\section*{At which coverage does the Topping model put the work-function minimum?}

\subsection*{Question}

I am modelling Na on Cu(111) as a sheet of identical dipoles with their positive ends towards the vacuum. Each dipole lowers the work function, but each one is also polarised by the field of all the others, and that field makes it smaller. The two effects compete as the number $N$ of adatoms per area grows.

I would like to see the whole calculation:
\begin{itemize}
\item At which $N$ is the work function lowest?
\item How much of its original dipole does an adatom still have there?
\item How deep is the minimum, and which factors of $4\pi$ and $\varepsilon_0$ belong in the formulas?
\end{itemize}

\subsection*{Answer}

Let $p_0$ be the dipole moment of an isolated adatom, $a$ its polarisability volume, and $c$ a pure number fixed by the shape of the adatom lattice. The minimum lies at
\begin{equation}
N^*=\left(\frac{2}{c\,a}\right)^{2/3},\qquad p(N^*)=\frac{p_0}{3},\qquad \Delta\Phi^*=-\frac{e\,p_0N^*}{3\varepsilon_0}.
\label{eq:answer}
\end{equation}
So each adatom keeps one third of its dipole. The derivation follows, in SI units throughout.

\subsubsection*{1. Premises and conventions}

\begin{enumerate}
\item The $z$ axis points out of the metal. A moment $p>0$ has its positive end towards the vacuum, and $e>0$ is the elementary charge.
\item The moment $p$ describes an adatom together with the charge it displaces in the metal. This whole unit is replaced by one point dipole in free space, so no further image charges are added.
\item All dipoles lie in one plane, stand along $z$ and have the same moment. They form an infinite hexagonal lattice whose spacing $b$ adjusts to the density $N$.
\item Each dipole responds linearly to the field $E$ that the others produce at its site:
\begin{equation}
p=p_0+\alpha E,\qquad \alpha=4\pi\varepsilon_0 a,\qquad a>0.
\label{eq:response}
\end{equation}
The parameters $p_0$ and $a$ do not depend on $N$.
\item The Fermi level keeps its distance from the mean electrostatic energy deep in the metal. The vacuum level is taken from the laterally averaged potential outside the adlayer.
\end{enumerate}
I take $p_0>0$. For $p_0<0$ the sign of $\Delta\Phi$ reverses, and the minimum becomes a maximum at the same $N^*$.

\subsubsection*{2. From dipoles to the work function}

Let $\delta\rho(z)$ be the laterally averaged charge density that the adlayer adds, and $\delta\phi(z)$ the potential it adds. The added charge is neutral in total, is confined to a layer of finite thickness, and has the dipole moment per area
\begin{equation}
\int z\,\delta\rho\,dz=Np .
\end{equation}
Poisson's equation reads $\delta\phi''=-\delta\rho/\varepsilon_0$. The added field vanishes deep in the metal and, because the layer is neutral, it also vanishes outside. Integration by parts across the layer therefore has no boundary term:
\begin{equation}
\delta\phi_{\rm out}-\delta\phi_{\rm in}=\int\delta\phi'\,dz=-\int z\,\delta\phi''\,dz=\frac{1}{\varepsilon_0}\int z\,\delta\rho\,dz=\frac{Np}{\varepsilon_0}.
\end{equation}
The potential rises on the way out. An electron has charge $-e$, so its energy outside falls by $eNp/\varepsilon_0$ relative to the metal. By premise 5 the Fermi level stays fixed relative to the interior, and the work function changes by
\begin{equation}
\Delta\Phi=-\frac{e\,N\,p(N)}{\varepsilon_0}.
\label{eq:helmholtz}
\end{equation}
There is no $4\pi$ here. What remains is to find how $p$ depends on $N$.

\subsubsection*{3. The field at one adatom}

A point dipole $p$ along $z$ at the origin has the potential
\begin{equation}
\phi(r,z)=\frac{p\,z}{4\pi\varepsilon_0\,(r^2+z^2)^{3/2}},
\end{equation}
where $r$ is the distance from the $z$ axis. In the plane $z=0$ the potential is zero for every $r>0$, so the in-plane field vanishes. The normal component is
\begin{equation}
E_z(r,0)=-\left.\frac{\partial\phi}{\partial z}\right|_{z=0}=-\frac{p}{4\pi\varepsilon_0 r^3}.
\end{equation}
It points against the dipole that makes it, so parallel neighbours weaken each other. Summing over all lattice vectors $\mathbf R\neq 0$ gives
\begin{equation}
E=-\frac{p}{4\pi\varepsilon_0}\,S,\qquad S=\sum_{\mathbf R\ne0}\frac{1}{R^3}.
\label{eq:field}
\end{equation}

The sum converges. The hexagonal shell number $k$ around a site holds $6k$ sites, each at a distance of at least $\sqrt3\,kb/2$. Its contribution is thus at most a constant times $1/k^2$, and the sum of $1/k^2$ is finite.

\subsubsection*{4. Why the exponent is 3/2, and the value of $c$}

With basis vectors of length $b$ at an angle of $60^\circ$, the lattice sites $(m,n)$ satisfy $R^2=b^2(m^2+mn+n^2)$. Hence
\begin{equation}
S=\frac{A}{b^3},\qquad A=\sum_{(m,n)\neq(0,0)}\frac{1}{(m^2+mn+n^2)^{3/2}} .
\end{equation}
One adatom occupies the cell area $\sqrt3\,b^2/2=1/N$, which gives $b^{-2}=\sqrt3\,N/2$. Raising this to the power $3/2$ yields
\begin{equation}
S=c\,N^{3/2},\qquad c=A\left(\frac{\sqrt3}{2}\right)^{3/2}.
\label{eq:c}
\end{equation}
The exponent comes from an inverse cube of a length, while $N$ is an inverse square.

The number $A$ follows from a classical theorem on the form $m^2+mn+n^2$. A positive integer $k$ is represented by $6\sum_{d|k}\chi(d)$ integer pairs, where $\chi(d)=1,-1,0$ for $d$ leaving the remainder $1,2,0$ on division by 3. Writing $k=dj$ turns the lattice sum into a product of two single sums:
\begin{equation}
A=6\sum_{j=1}^{\infty}\frac1{j^{3/2}}\sum_{d=1}^{\infty}\frac{\chi(d)}{d^{3/2}}=6\,\zeta(3/2)\,L .
\end{equation}
Both sums converge absolutely, which permits the regrouping. For the second one, use
\begin{equation}
\frac{1}{d^{3/2}}=\frac{2}{\sqrt\pi}\int_0^\infty\sqrt t\,e^{-dt}\,dt .
\end{equation}
The sum over $d$ under the integral is a difference of two geometric series. With $q=e^{-t}$,
\begin{equation}
\sum_{d=1}^\infty\chi(d)\,q^d=\frac{q-q^2}{1-q^3}=\frac{q}{1+q+q^2},
\end{equation}
and therefore
\begin{equation}
L=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\;e^{-t}}{1+e^{-t}+e^{-2t}}\,dt=0.7040.
\end{equation}
This gives $A=11.03$ and $c=8.893$ for the hexagonal lattice.

\subsubsection*{5. The self-consistent dipole}

Insert the field \eqref{eq:field} with $S=cN^{3/2}$ into the response \eqref{eq:response}. The factor $4\pi\varepsilon_0$ in $\alpha$ cancels the one in the field:
\begin{equation}
p=p_0-4\pi\varepsilon_0a\,\frac{p\,cN^{3/2}}{4\pi\varepsilon_0}=p_0-c\,a\,N^{3/2}\,p .
\end{equation}
The unknown $p$ stands on both sides because each dipole feels neighbours that are themselves reduced. Collecting the terms gives
\begin{equation}
p(N)=\frac{p_0}{1+c\,a\,N^{3/2}} .
\label{eq:p}
\end{equation}
The denominator is larger than 1 for every $N>0$, so the dipole shrinks but keeps its sign. If you use the SI polarisability $\alpha$ instead of the volume $a$, replace $a$ by $\alpha/(4\pi\varepsilon_0)$ here and in all later formulas.

\subsubsection*{6. The minimum}

Equations \eqref{eq:helmholtz} and \eqref{eq:p} combine to
\begin{equation}
\Delta\Phi(N)=-\frac{e\,p_0}{\varepsilon_0}\,f(N),\qquad f(N)=\frac{N}{1+\kappa N^{3/2}},\qquad \kappa=c\,a .
\label{eq:shift}
\end{equation}
The prefactor is negative, so the lowest work function belongs to the largest $f$. The quotient rule gives
\begin{equation}
f'(N)=\frac{1+\kappa N^{3/2}-N\cdot\frac32\kappa N^{1/2}}{(1+\kappa N^{3/2})^2}=\frac{1-\frac12\kappa N^{3/2}}{(1+\kappa N^{3/2})^2}.
\end{equation}
This is positive while $\kappa N^{3/2}<2$ and negative once $\kappa N^{3/2}>2$. Thus $f$ rises up to a single maximum and falls afterwards. The maximum sits at
\begin{equation}
\kappa N^{*\,3/2}=2\quad\Longrightarrow\quad N^*=\left(\frac{2}{c\,a}\right)^{2/3}.
\end{equation}
The denominator in \eqref{eq:p} is then $1+2=3$, so $p(N^*)=p_0/3$. Putting this into \eqref{eq:helmholtz} gives the depth stated in \eqref{eq:answer}.

The same condition can be read as a balance. A small increase $dN$ adds the moment $p\,dN$ per area, while the adatoms already present lose $N\,|dp|$. The two cancel when $p$ falls by the same fraction by which $N$ grows:
\begin{equation}
-\frac{d\ln p}{d\ln N}=\frac32\,\frac{\kappa N^{3/2}}{1+\kappa N^{3/2}}=1 .
\end{equation}
This again requires $\kappa N^{3/2}=2$.

\subsubsection*{7. A check without calculus}

Write $f=1/D$ with
\begin{equation}
D(N)=\frac1N+\kappa\sqrt N=\frac1N+\frac{\kappa\sqrt N}{2}+\frac{\kappa\sqrt N}{2}.
\end{equation}
The product of the three positive terms is $\kappa^2/4$, which does not depend on $N$. The inequality between the arithmetic and the geometric mean then says
\begin{equation}
D(N)\ge3\left(\frac{\kappa^2}{4}\right)^{1/3}=3\left(\frac{\kappa}{2}\right)^{2/3}=\frac{3}{N^*},
\end{equation}
with equality when the three terms are equal, that is, when $1/N=\kappa\sqrt N/2$. This is the condition $\kappa N^{3/2}=2$ once more. It confirms both the position and the largest value $f=N^*/3$.

\subsubsection*{8. What the result tells you}

\textbf{The initial dipole affects the depth but not the position.} The density $N^*$ contains $a$ but not $p_0$. A larger initial dipole deepens the minimum without moving it. A larger polarisability moves it to lower density and makes it shallower, since both $N^*$ and $|\Delta\Phi^*|$ scale as $a^{-2/3}$.

\textbf{The spacing has a simple form.} At the minimum $aS=2$, and $S=A/b^3$, so the distance between neighbouring adatoms is
\begin{equation}
b^*=\left(\frac{A\,a}{2}\right)^{1/3}.
\label{eq:b}
\end{equation}

\textbf{One curve covers all parameters.} With $x=N/N^*$ we have $\kappa N^{3/2}=2x^{3/2}$, and \eqref{eq:shift} becomes
\begin{equation}
\frac{\Delta\Phi(N)}{\Delta\Phi^*}=\frac{3x}{1+2x^{3/2}}=1-\frac{(x-1)^2}{4}+\dots
\label{eq:scaled}
\end{equation}
The expansion holds near $x=1$ up to terms of third order in $x-1$.

\textbf{The initial slope provides a test.} For small $x$ the ratio in \eqref{eq:scaled} starts as $3x$. The tangent at zero coverage therefore reaches the depth of the minimum at $N^*/3$. A measured curve whose tangent reaches that depth elsewhere contradicts at least one of the premises in section 1.

\textbf{The formulas can be inverted.} Within the model, a known minimum fixes both parameters:
\begin{equation}
a=\frac{2}{c\,N^{*\,3/2}},\qquad p_0=\frac{3\varepsilon_0|\Delta\Phi^*|}{e\,N^*}.
\end{equation}

\subsubsection*{9. Numbers for a model of Na on Cu(111)}

Take a hexagonal adlayer with an assumed polarisability volume $a=0.025\ \mathrm{nm^3}$ and a zero-coverage dipole $p_0=e\ell$ with an assumed length $\ell=0.08\ \mathrm{nm}$. These are round model parameters, not measured properties of Na or Cu, so the results below belong to the model.

The product of the pure number $c$ and the polarisability volume is $c\,a=0.222\ \mathrm{nm^3}$. The minimum then lies at
\begin{equation}
N^*=\left(\frac{2}{c\,a}\right)^{2/3}=4.33\ \mathrm{nm^{-2}},
\end{equation}
and \eqref{eq:b} gives a spacing of $b^*=0.517\ \mathrm{nm}$. Each dipole has dropped from $e\times0.08\ \mathrm{nm}$ to $e\times0.0267\ \mathrm{nm}$. The work function has changed by
\begin{equation}
\Delta\Phi^*=-\frac{e^2\,\ell\,N^*}{3\varepsilon_0}=-2.09\ \mathrm{eV}.
\end{equation}
Without depolarisation the same density would give three times this shift, $-6.26\ \mathrm{eV}$. Equation \eqref{eq:scaled} also shows the turn of the curve: the shift is $-1.83\ \mathrm{eV}$ at $N^*/2$ and $-1.88\ \mathrm{eV}$ at $2N^*$, both smaller in magnitude than at $N^*$.

A larger initial dipole deepens the minimum where it stands, whereas a larger polarisability moves it to lower density and makes it shallower. The figure shows this in $\Delta\Phi(N)$ for the model above and for two variations of it: one raises $\ell$ to 0.12 nm with $a=0.025\ \mathrm{nm^3}$ held fixed, the other raises $a$ to $0.05\ \mathrm{nm^3}$ with $\ell=0.08\ \mathrm{nm}$ held fixed.

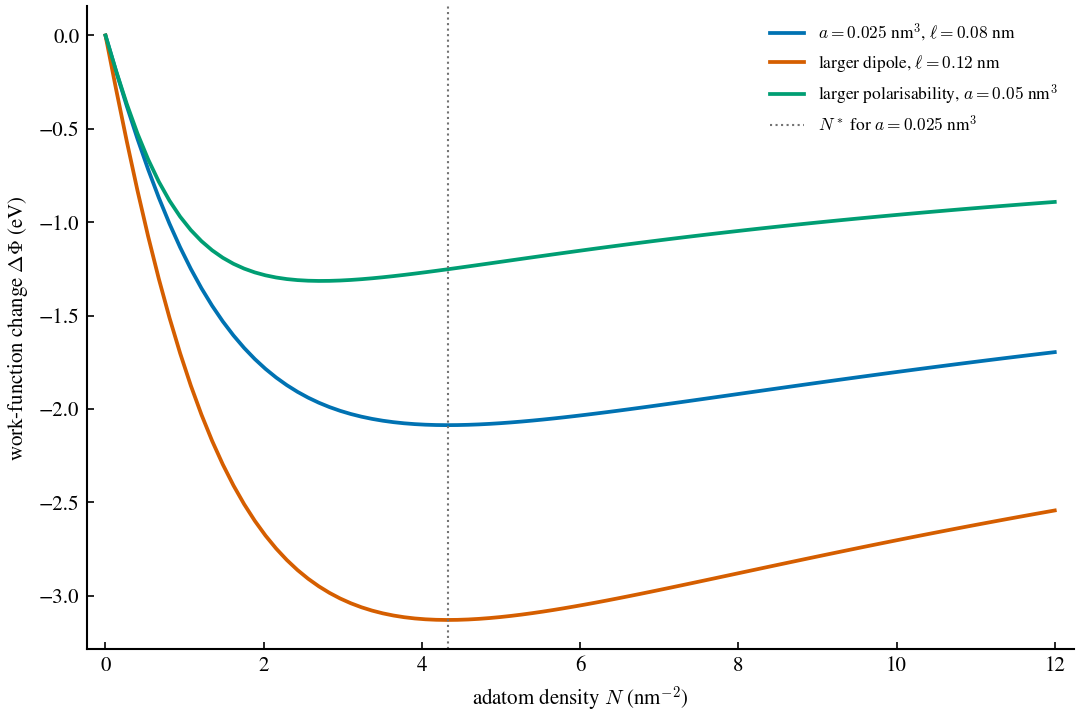

